\section*{Moutard transformation and two-dimensional zero modes}

\subsection*{Conventions and statement}

The plane has Cartesian coordinates $x,y$ and polar coordinates $r,\alpha$. Coordinates written as subscripts denote partial derivatives, $\Delta=\partial_x^2+\partial_y^2$ and $dA=dx\,dy$. All functions are smooth, and they are real unless introduced as complex. A \emph{solution for the potential} $U$ is a function $\phi$ with
\begin{equation}\label{eq:S}
(-\Delta+U)\,\phi=0 ,
\end{equation}
where $U$ has the dimension of an inverse length squared. A \emph{zero mode} is a nonzero, square-integrable solution on the whole plane.

\textbf{Theorem 1 (one step).} Let $w$ and $\phi$ be solutions for $U$ in a simply connected domain $\Omega$ in which $w$ has no zeros. The system
\begin{equation}\label{eq:M}
(w\theta)_x=-w^2\left(\frac{\phi}{w}\right)_y ,\qquad
(w\theta)_y=w^2\left(\frac{\phi}{w}\right)_x
\end{equation}
determines $\theta$ up to an added multiple of $1/w$. Both $\theta$ and $1/w$ are solutions for
\begin{equation}\label{eq:Ut}
\widetilde U=U-2\Delta\ln|w| .
\end{equation}
The passage from $(U,\phi)$ to $(\widetilde U,\theta)$ is the Moutard transformation with seed $w$.

\textbf{Theorem 2 (two steps).} Let $w_1,w_2$ be linearly independent harmonic functions on the plane. The system
\begin{equation}\label{eq:W}
W_x=w_2\,\partial_y w_1-w_1\,\partial_y w_2 ,\qquad
W_y=w_1\,\partial_x w_2-w_2\,\partial_x w_1
\end{equation}
determines $W$ up to an additive constant. Two transformations starting from $U=0$, with the seeds $w_1$ and then $W/w_1$, give the potential and the solutions
\begin{equation}\label{eq:U2}
U_2=-2\Delta\ln|W| ,\qquad \psi_1=\frac{w_1}{W},\qquad \psi_2=\frac{w_2}{W}.
\end{equation}
These satisfy \eqref{eq:S} at every point where $W\neq0$, the zeros of $w_1$ and $w_2$ included.

\textbf{Theorem 3 (zero modes).} Let $w_1,w_2$ be quadratic harmonic polynomials,
\begin{equation}\label{eq:quad}
w_j=r^2(A_j\cos2\alpha+B_j\sin2\alpha)+\text{terms of degree}\le1 ,
\end{equation}
with $D=A_2B_1-A_1B_2\neq0$. Interchanging them reverses the sign of $D$; they are labelled so that $D>0$. Then $W$ is a quartic polynomial in $x,y$,
\begin{equation}\label{eq:lead}
W=\tfrac12 D r^4+\text{terms of degree}\le3 ,
\end{equation}
and is positive everywhere when its additive constant is large enough. For such a $W$ the potential $U_2$ is smooth on the plane, $\psi_1$ and $\psi_2$ are linearly independent zero modes, and
\begin{equation}\label{eq:decay}
\psi_j=O(r^{-2}),\qquad U_2=O(r^{-3})\quad(r\to\infty),\qquad \int U_2\,dA=-16\pi .
\end{equation}

In Theorem 3 the potential is bounded and tends to zero, so by Weyl's theorem the essential spectrum of $-\Delta+U_2$ is $[0,\infty)$. Both $\psi_j$ and $\Delta\psi_j=U_2\psi_j$ are square integrable, so $\psi_j$ lies in the domain of this operator. Zero is therefore an eigenvalue of multiplicity at least two, situated at the lower edge of the continuum.

\subsection*{First derivation: a conserved current and its stream function}

\paragraph{Divergence form.} For any function $w$ without zeros and any function $\phi$, the product rule gives
\begin{equation}\label{eq:div}
\nabla\cdot\left(w^2\nabla\frac{\phi}{w}\right)
=\nabla\cdot(w\nabla\phi-\phi\nabla w)
=w\left(\Delta\phi-\frac{\Delta w}{w}\,\phi\right).
\end{equation}
The function $w$ is a solution for the potential $\Delta w/w$. By \eqref{eq:div}, $\phi$ is a solution for the same potential if and only if the current $w^2\nabla(\phi/w)$ has zero divergence.

\paragraph{One step.} Put $u=\phi/w$ and $v=w\theta$. The system \eqref{eq:M} reads
\begin{equation}\label{eq:uv}
v_x=-w^2u_y ,\qquad v_y=w^2u_x .
\end{equation}
Its compatibility condition is $(w^2u_x)_x+(w^2u_y)_y=0$, which holds by \eqref{eq:div}. Since $\Omega$ is simply connected, the Poincar\'e lemma supplies $v$, the stream function of the current, up to a constant. That constant adds a multiple of $1/w$ to $\theta$.

Solving \eqref{eq:uv} for the derivatives of $u$ gives $u_x=w^{-2}v_y$ and $u_y=-w^{-2}v_x$. The equality of the mixed derivatives of $u$ is then a second conservation law,
\begin{equation}\label{eq:dual}
\nabla\cdot\left(w^{-2}\nabla v\right)=-(u_y)_x+(u_x)_y=0 .
\end{equation}
Because $v=\theta/(1/w)$, the left side of \eqref{eq:dual} is the left side of \eqref{eq:div} with $w$ replaced by $1/w$ and $\phi$ by $\theta$. Hence $\theta$ and $1/w$ are solutions for one and the same potential,
\begin{equation}\label{eq:recip}
w\,\Delta\frac1w=-\frac{\Delta w}{w}+2\frac{|\nabla w|^2}{w^2}
=\frac{\Delta w}{w}-2\Delta\ln|w| .
\end{equation}
The last equality uses $\Delta\ln|w|=\Delta w/w-|\nabla w|^2/w^2$. With $\Delta w/w=U$ this is \eqref{eq:Ut}, and Theorem 1 is proved.

\paragraph{Two steps.} The compatibility condition of \eqref{eq:W} is $w_1\Delta w_2-w_2\Delta w_1=0$. It holds on the whole plane, so $W$ exists there and is unique up to a constant. Take a disc in which neither $w_1$ nor $W$ vanishes. In it \eqref{eq:W} can be written
\begin{equation}\label{eq:Wdiv}
W_x=-w_1^2\left(\frac{w_2}{w_1}\right)_y ,\qquad W_y=w_1^2\left(\frac{w_2}{w_1}\right)_x ,
\end{equation}
which is \eqref{eq:M} with $w=w_1$, $\phi=w_2$ and $\theta=\theta_1=W/w_1$. By Theorem 1, $\theta_1$ and $1/w_1$ are solutions for
\begin{equation}\label{eq:U1}
U_1=-2\Delta\ln|w_1|=2\frac{|\nabla w_1|^2}{w_1^2}.
\end{equation}
The second transformation has the seed $\theta_1$ and leads to
\begin{equation}
U_1-2\Delta\ln|\theta_1|=-2\Delta\ln|w_1\theta_1|=U_2 .
\end{equation}
One solution for $U_2$ is the reciprocal of the seed, $1/\theta_1=w_1/W$. Another is the image $\psi$ of $1/w_1$. The ratio of $1/w_1$ to the seed is $1/W$, so \eqref{eq:M} and \eqref{eq:Wdiv} give
\begin{equation}
\begin{aligned}
(\theta_1\psi)_x&=-\theta_1^2\left(\frac1W\right)_y=\frac{W_y}{w_1^2}=\left(\frac{w_2}{w_1}\right)_x ,\\
(\theta_1\psi)_y&=\theta_1^2\left(\frac1W\right)_x=-\frac{W_x}{w_1^2}=\left(\frac{w_2}{w_1}\right)_y .
\end{aligned}
\end{equation}
Thus $\theta_1\psi=w_2/w_1$ is a solution of this system, and $\psi=w_2/W$.

The expressions $(-\Delta+U_2)\psi_j$ are continuous wherever $W\neq0$, and they have been shown to vanish wherever $w_1W\neq0$. A nonzero harmonic function is real analytic and cannot vanish on an open set. Every zero of $w_1$ is therefore a limit of points with $w_1\neq0$, and the expressions vanish there too by continuity. This proves Theorem 2.

\paragraph{Quadratic seeds.} With $r\partial_r=x\partial_x+y\partial_y$ and $\partial_\alpha=x\partial_y-y\partial_x$, the system \eqref{eq:W} gives
\begin{equation}\label{eq:ray}
r\,\partial_rW=w_2\,\partial_\alpha w_1-w_1\,\partial_\alpha w_2 .
\end{equation}
For the functions \eqref{eq:quad} the right side is a polynomial in $x,y$ without constant term. Its part of highest degree is
\begin{equation}
2r^4(A_2B_1-A_1B_2)(\cos^22\alpha+\sin^22\alpha)=2Dr^4 .
\end{equation}
Integration along rays from the origin divides each homogeneous part of degree $n$ by $n$, which yields \eqref{eq:lead}.

The polynomial $W-W(0)$ tends to $+\infty$ in all directions and so has a finite minimum $-M$. Any choice $W(0)>M$ makes $W$ positive. The ratio $W/(1+r^4)$ is then continuous and positive with the limit $D/2$, so it has a positive lower bound. Since $|w_j|/(1+r^2)$ is bounded, there is a constant $K$ with
\begin{equation}
|\psi_j|\le\frac{K}{1+r^2},\qquad \int\psi_j^2\,dA\le\pi K^2 ,
\end{equation}
lengths in these bounds being measured in any fixed unit. The $\psi_j$ are linearly independent because the $w_j$ are.

For $r>0$ write $W=\tfrac12Dr^4(1+\rho)$, where $\rho$ is a sum of the powers $r^{-1},\dots,r^{-4}$ multiplied by trigonometric polynomials in $\alpha$. As $\ln r$ is harmonic, $U_2=-2\Delta\ln(1+\rho)=O(r^{-3})$, which is integrable. The divergence theorem and $r\,\partial_r\ln W=4+O(r^{-1})$ give
\begin{equation}
\int U_2\,dA=-2\lim_{r\to\infty}\int_0^{2\pi}r\,\partial_r\ln W\,d\alpha=-16\pi .
\end{equation}
This completes Theorem 3.

\subsection*{Second derivation: complex factorisation and holomorphic data}

Let $z=x+iy$, let a bar denote complex conjugation, and put $\partial_z=\tfrac12(\partial_x-i\partial_y)$ and $\partial_{\bar z}=\tfrac12(\partial_x+i\partial_y)$, so that $\Delta=4\partial_z\partial_{\bar z}$. For a smooth complex function $g$ on a region with counterclockwise boundary, Green's formula is
\begin{equation}\label{eq:green}
\oint g\,dz=2i\int g_{\bar z}\,dA .
\end{equation}

\paragraph{One step.} The two real equations \eqref{eq:M} are equivalent to the complex equation
\begin{equation}\label{eq:Mc}
(w\theta)_z=g,\qquad g=-i\,(w\phi_z-\phi w_z).
\end{equation}
Since $\Delta w=Uw$ and $\Delta\phi=U\phi$, the second derivatives cancel in $g_{\bar z}$, leaving the real quantity $g_{\bar z}=2\,\mathrm{Im}(w_{\bar z}\phi_z)$. By \eqref{eq:green} the integral of $g\,dz$ around a closed contour in $\Omega$ is purely imaginary. Hence $w\theta=2\,\mathrm{Re}\int g\,dz$ is independent of the path and solves \eqref{eq:Mc}. A real function annihilated by $\partial_z$ is constant, so $\theta$ is unique up to a multiple of $1/w$.

Introduce $\sigma=\ln|w|$ and the complex functions $\kappa=\sigma_{\bar z}=w_{\bar z}/w$ and $\Psi=\phi+i\theta$. The conjugate of \eqref{eq:Mc}, divided by $w$, is $\theta_{\bar z}+\kappa\theta=i(\phi_{\bar z}-\kappa\phi)$. Multiplication by $i$ turns it into a first-order equation for $\Psi$,
\begin{equation}\label{eq:vekua}
\Psi_{\bar z}=\kappa\,\overline{\Psi}.
\end{equation}
Apply $\partial_z$ and use the conjugate equation $\partial_z\overline\Psi=\bar\kappa\Psi$:
\begin{equation}
\Psi_{z\bar z}=|\kappa|^2\,\Psi+\kappa_z\,\overline\Psi .
\end{equation}
Both coefficients are real, since $4|\kappa|^2=|\nabla\sigma|^2$ and $4\kappa_z=\Delta\sigma$. The real and imaginary parts therefore separate:
\begin{equation}\label{eq:pair}
\Delta\phi=\left(|\nabla\sigma|^2+\Delta\sigma\right)\phi ,\qquad
\Delta\theta=\left(|\nabla\sigma|^2-\Delta\sigma\right)\theta .
\end{equation}
The first bracket equals $\Delta w/w=U$, so the second equals $U-2\Delta\sigma$. The function $\Psi=i/w$ also satisfies \eqref{eq:vekua}, so $1/w$ obeys the second equation of \eqref{eq:pair}. This proves Theorem 1.

\paragraph{Two steps.} Combine the harmonic functions into the complex function $f=w_2+iw_1$. From $f_{z\bar z}=0$ it follows that $f_z$ and $\partial_z\bar f$ are entire, so
\begin{equation}
f=P(z)+\overline{Q(z)}
\end{equation}
with entire functions $P$ and $Q$. A prime denotes $d/dz$. The system \eqref{eq:W} becomes
\begin{equation}\label{eq:Wz}
2W_z=-2i\,(w_1\partial_zw_2-w_2\partial_zw_1)=\bar f\,P'-f\,Q' .
\end{equation}
Its real solutions are
\begin{equation}\label{eq:WPQ}
W=\tfrac12\left(|P|^2-|Q|^2\right)+\mathrm{Re}\,G+C,\qquad G'=QP'-PQ' ,
\end{equation}
with $G$ entire and $C$ a real constant. Indeed, differentiating \eqref{eq:WPQ} gives $2W_z=(\bar P+Q)P'-(P+\bar Q)Q'$, which is \eqref{eq:Wz}. Equation \eqref{eq:Wz} is \eqref{eq:Mc} for $w=w_1$, $\phi=w_2$ and $\theta=W/w_1$, so $W/w_1$ is an admissible second seed where it is finite and nonzero. The logarithms of the two seeds add up to $\ln|W|$, which gives the potential in \eqref{eq:U2}.

The solutions are now obtained directly. Wherever $W\neq0$,
\begin{equation}\label{eq:U2c}
U_2=-8\,\frac{WW_{z\bar z}-W_zW_{\bar z}}{W^2}.
\end{equation}
In $\Delta(f/W)-U_2f/W$ the terms containing $W_zW_{\bar z}$ cancel, and what remains is bilinear in $f$ and $W$ apart from a prefactor:
\begin{equation}\label{eq:bil}
(\Delta-U_2)\frac fW=\frac{4}{W^2}\left(Wf_{z\bar z}-W_zf_{\bar z}-W_{\bar z}f_z+fW_{z\bar z}\right).
\end{equation}
Here $f_{z\bar z}=0$, $f_z=P'$ and $f_{\bar z}=\overline{Q'}$. From \eqref{eq:Wz} and its conjugate,
\begin{equation}
\begin{aligned}
2\left(W_zf_{\bar z}+W_{\bar z}f_z\right)
&=\left(\bar fP'-fQ'\right)\overline{Q'}+\left(f\,\overline{P'}-\bar f\,\overline{Q'}\right)P'\\
&=f\left(|P'|^2-|Q'|^2\right).
\end{aligned}
\end{equation}
From \eqref{eq:WPQ}, $2W_{z\bar z}=|P'|^2-|Q'|^2$. The bracket in \eqref{eq:bil} therefore vanishes. Since $U_2$ is real, the real part $w_2/W$ and the imaginary part $w_1/W$ of $f/W$ are solutions separately. This proves Theorem 2.

\paragraph{Quadratic seeds.} For the functions \eqref{eq:quad}, $P$ and $Q$ are polynomials of degree at most two, and their coefficients of $z^2$ are
\begin{equation}
p=\tfrac12\left[A_2+B_1+i(A_1-B_2)\right],\qquad
q=\tfrac12\left[A_2-B_1-i(A_1+B_2)\right].
\end{equation}
These satisfy $|p|^2-|q|^2=D$. The cubic terms of $QP'-PQ'$ cancel, so $G$ has degree at most three, and \eqref{eq:WPQ} has the form \eqref{eq:lead}.

The terms of degree at most three, apart from $C$, are bounded in modulus by $\tfrac14Dr^4+C_0$ for some constant $C_0$. For $C>C_0$ this gives $W\ge\tfrac14Dr^4+C-C_0>0$. For any $W$ without zeros, $|f/W|^2=\psi_1^2+\psi_2^2$ is continuous and of order $r^{-4}$, hence integrable. The condition $D\neq0$ makes the quadratic parts of $w_1,w_2$ linearly independent, and with them $\psi_1,\psi_2$.

In \eqref{eq:U2c} both products in the numerator have the leading part $D^2z^3\bar z^3$. The numerator thus has degree at most five while the denominator grows as $r^8$, so $U_2=O(r^{-3})$. Finally, $U_2=-8\,\partial_{\bar z}(W_z/W)$ and $W_z/W=2/z+O(r^{-2})$. Formula \eqref{eq:green} on a circle of growing radius gives
\begin{equation}
\int U_2\,dA=4i\lim_{r\to\infty}\oint\frac{W_z}{W}\,dz=4i\cdot4\pi i=-16\pi ,
\end{equation}
which completes Theorem 3.

\subsection*{What each route assumes}

\paragraph{Common premises.} Both routes take $w$ and $\phi$ to solve the same equation at the same energy, which is what cancels $w\Delta\phi-\phi\Delta w$. Both use a simply connected domain to make $\theta$ single valued, and a seed without zeros to make $\widetilde U$ smooth. In Theorem 3 both use $D\neq0$ to obtain growth of $W$ as $r^4$ in every direction, and the free constant to remove the zeros of $W$.

\paragraph{The current route.} It uses two dimensions through the Poincar\'e lemma, by which a divergence-free current has a scalar stream function. Its proof of Theorem 1 involves no complex conjugation and remains valid for complex $U,w,\phi$ when $\Delta\ln|w|$ is read as $\nabla\cdot(\nabla w/w)$.

Its proof of Theorem 2 passes through the potential \eqref{eq:U1}. A quadratic harmonic polynomial takes both signs, and $U_1$ is unbounded near its nodal lines. The route therefore needs a further premise to cross these lines, namely that the points with $w_1\neq0$ are dense. Away from the nodal lines it does not use the value of the starting potential. If $w_1,w_2$ are solutions for any $U$ in a simply connected domain, the same steps show that $w_1/W$ and $w_2/W$ are solutions for $U-2\Delta\ln|W|$ wherever $w_1W\neq0$.

\paragraph{The complex route.} It uses two dimensions through the factorisation $\Delta=4\partial_z\partial_{\bar z}$. It needs $U,w,\phi$ to be real, because $\phi$ and $\theta$ are recovered as the real and imaginary parts of $\Psi$. Its proof of Theorem 2 needs the starting potential to vanish, because the representation $f=P+\bar Q$ rests on $\Delta f=0$. The verification through \eqref{eq:bil} divides by $W$ and by neither $w_1$ nor $w_2$, so it holds on their nodal lines without a limiting argument.

\subsection*{An explicit family}

Let $a>0$ and $b\ge0$ be lengths, and take $P=z^2$, $Q=bz$, $G=bz^3/3$ and $C=a^4/2$. Then $w_1=2xy-by$, $w_2=x^2-y^2+bx$ and $D=1$, and \eqref{eq:WPQ} gives
\begin{equation}\label{eq:F}
2W=r^4+\tfrac23\,b\,r^3\cos3\alpha-b^2r^2+a^4 .
\end{equation}
At fixed $r$ this is least where $\cos3\alpha=-1$. Along those rays its radial derivative is $2r(2r+b)(r-b)$, so the minimum lies at $r=b$ and equals $a^4-\tfrac23b^4$. Hence $W$ has no zeros if and only if $3a^4>2b^4$. Substitution in \eqref{eq:U2c} yields
\begin{equation}\label{eq:Ufam}
U_2=-\frac{8}{(2W)^2}\left[a^4(4r^2-b^2)-2b^2r^4-\tfrac43\,b\,r^3(r^2-b^2)\cos3\alpha\right].
\end{equation}
At large distance $r^3U_2\to\tfrac{32}{3}\,b\cos3\alpha$, so for $b>0$ the power $r^{-3}$ in \eqref{eq:decay} is attained. For $b=0$ the potential is circularly symmetric and falls off as $r^{-6}$.

\subsection*{Band-edge states in a two-dimensional channel}

Consider one electron in a model semiconductor channel that fills the plane and has a single isotropic parabolic band of effective mass $m^*$. The envelope Hamiltonian is $H=-(\hbar^2/2m^*)\Delta+V$, with energies measured from the band edge at infinity and spin not counted. For $3a^4>2b^4$ the choice $V=(\hbar^2/2m^*)U_2$, with $U_2$ from \eqref{eq:Ufam}, places two normalisable states at the band edge. For $b=0$, with $s=r^2/a^2$ and $E_a=\hbar^2/(2m^*a^2)$,
\begin{equation}\label{eq:V}
V=-32E_a\,\frac{s}{(1+s^2)^2}.
\end{equation}
This is a ring-shaped well whose minimum, at $s=1/\sqrt3$, has the depth $6\sqrt3\,E_a$. The normalised zero modes are
\begin{equation}\label{eq:modes}
\frac{2\sqrt2\,a}{\pi}\,\chi(r)\sin2\alpha ,\qquad
\frac{2\sqrt2\,a}{\pi}\,\chi(r)\cos2\alpha ,\qquad
\chi(r)=\frac{r^2}{r^4+a^4}.
\end{equation}
In either state the probability of the interval $ds$ is $(4/\pi)\,s^2(1+s^2)^{-2}\,ds$. The probability of finding the electron within the radius $a\sqrt s$ is therefore
\begin{equation}\label{eq:prob}
\Pi(s)=\frac2\pi\left(\arctan s-\frac{s}{1+s^2}\right),
\end{equation}
which tends to one. The integrand of $\langle r^2\rangle$ falls off as $1/s$, so the mean square radius diverges logarithmically. The mean potential energy is finite:
\begin{equation}\label{eq:meanV}
\langle V\rangle=-\frac{128}{\pi}E_a\int_0^\infty\frac{s^3\,ds}{(1+s^2)^4}=-\frac{32}{3\pi}E_a .
\end{equation}

These states mark the binding threshold for the angular dependence $\cos2\alpha$ or $\sin2\alpha$. Let $\gamma(r)$ be smooth with compact support in $r>0$. Since $\chi$ is positive there and solves the radial equation at zero energy, integration by parts gives
\begin{equation}
\int\gamma\cos2\alpha\;H(\gamma\cos2\alpha)\,dA
=\frac{\pi\hbar^2}{2m^*}\int_0^\infty\chi^2\left(\frac{d}{dr}\frac{\gamma}{\chi}\right)^2r\,dr\ge0 ,
\end{equation}
and likewise for $\sin2\alpha$. Such functions are dense among the states of finite kinetic energy in each of the two angular sectors, so $H\ge0$ in both. Now replace $V$ by $(1+\eta)V$. For $\eta<0$ the added term $\eta V$ is nonnegative, and neither sector has a level below the band edge. For $\eta>0$ the variational principle, with \eqref{eq:modes} as trial functions, gives a level in each sector at
\begin{equation}\label{eq:bound}
E\le-\frac{32}{3\pi}\,\eta\,E_a .
\end{equation}

Take an assumed effective mass of 0.2 electron masses and an assumed length $a$ of 10 nm. In this model $E_a$ is 1.90 meV, and the well is 19.8 meV deep at a radius of 7.60 nm. By \eqref{eq:prob}, half of the probability lies within 15.0 nm and nine tenths within 35.6 nm. Deepening the well with $\eta$ equal to 0.1 binds both states, according to \eqref{eq:bound}, by at least 0.647 meV.

The potential $V$ in units of its depth $|V_{\min}|$, the radial function $2a^2\chi$ of the zero modes and the enclosed probability $\Pi$ are plotted against the radius for $b=0$, $\eta=0$ and $a$ equal to 10 nm. The radial function peaks at $r=a$, just outside the minimum of the well at 7.60 nm, and then falls off only as $r^{-2}$, whereas the potential vanishes as $r^{-6}$. The enclosed probability therefore approaches one slowly, and half of the probability lies beyond the marked radius of 15.0 nm, where the well is already shallow.

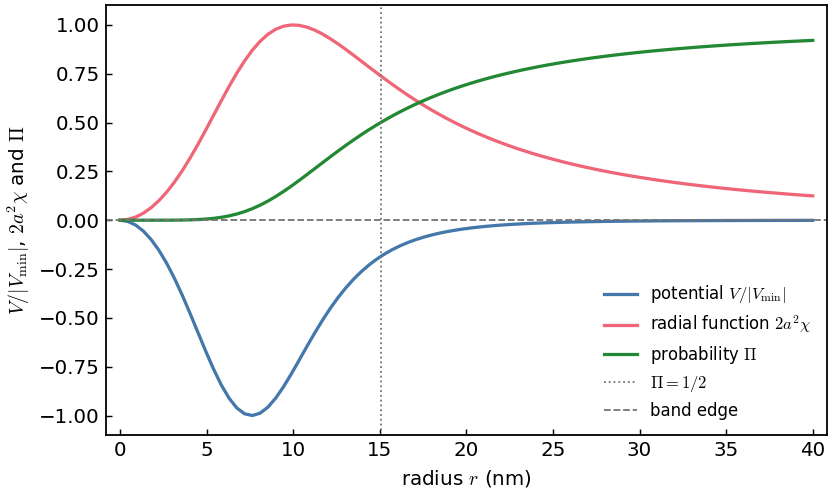

